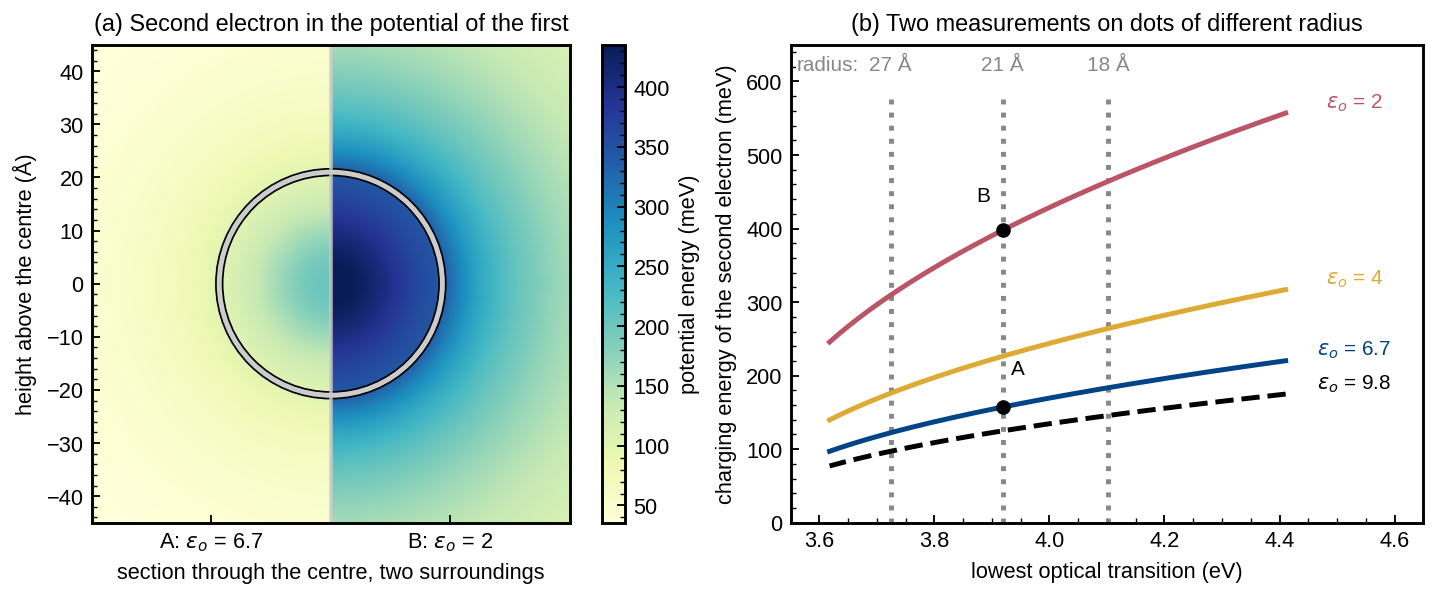

Start on the right, with a charging energy of 310 meV. Follow that height across panel (b) with me. It meets the top curve at the first dotted line and the next curve near its right-hand end. Every medium between those two has a curve of its own, not drawn here, that crosses our height somewhere in between. So a charging measurement alone leaves a continuous range of answers, from a large dot in a poor dielectric to a much smaller dot in a better one. An absorption line picks one point along that range: near 3.7 eV the large dot, near 4.4 eV the small one.

Why does the optical measurement settle this? Look at the dotted lines: they are vertical. In this model, a spherical dot with hard walls and parabolic bands, the transition energy depends on the radius but not on $\varepsilon_o$, the dielectric constant outside. Light creates an electron and a hole with the same 1s cloud. Together they are neutral everywhere, so they send no field into the surroundings. Adding an electron is different: its charge is felt outside.

Panel (a) shows what the surroundings do to that charge. This is the potential energy of the second electron in the field of the first, for the same dot in two media. Put your eye on the seam at the centre and compare the colours left and right. Now move up the seam to just inside the ring and compare again. Both sides have dropped, but the step between them is the same.

That is Gauss's law. Inside the sphere, the field depends only on the enclosed charge and the dot's own dielectric constant. The medium outside only fixes the potential at the surface, and so lifts the whole interior by a constant. Wherever the second electron sits in the dot, it pays the same extra amount.

So the step in the colours must reappear as the vertical distance from A to B. I read about 240 meV there. With $e^2/4\pi\varepsilon_0 = 14.4$ eV Å, the step is

$$\Delta U = \frac{14.4\ \text{eV Å}}{R}\left(\frac{1}{2}-\frac{1}{6.7}\right),$$

which gives $R \approx 21$ Å, the radius on the dotted line. Two charging measurements on one dot, in two known media, would therefore size it without any light.

With one medium, unknown, you go the other way: absorption gives $R$, then charging gives $\varepsilon_o$. How well? Since $U$ contains $1/\varepsilon_o$, an error of 10 meV at B shifts $\varepsilon_o$ by only about 0.06. At A, the same error shifts it by about 0.7. The method is sharp for dots in a poor dielectric and blunt in a good one.

One correction before you use this on a sample. Hard walls and parabolic bands exaggerate the confinement shift, so a real dot with a given absorption energy is smaller than the label says. Put that smaller $R$ into the same charging formula, and the measured $U$ calls for a larger $\varepsilon_o$ than the one you read here.

Run time: a run of the calculation behind this took 0.02 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs.
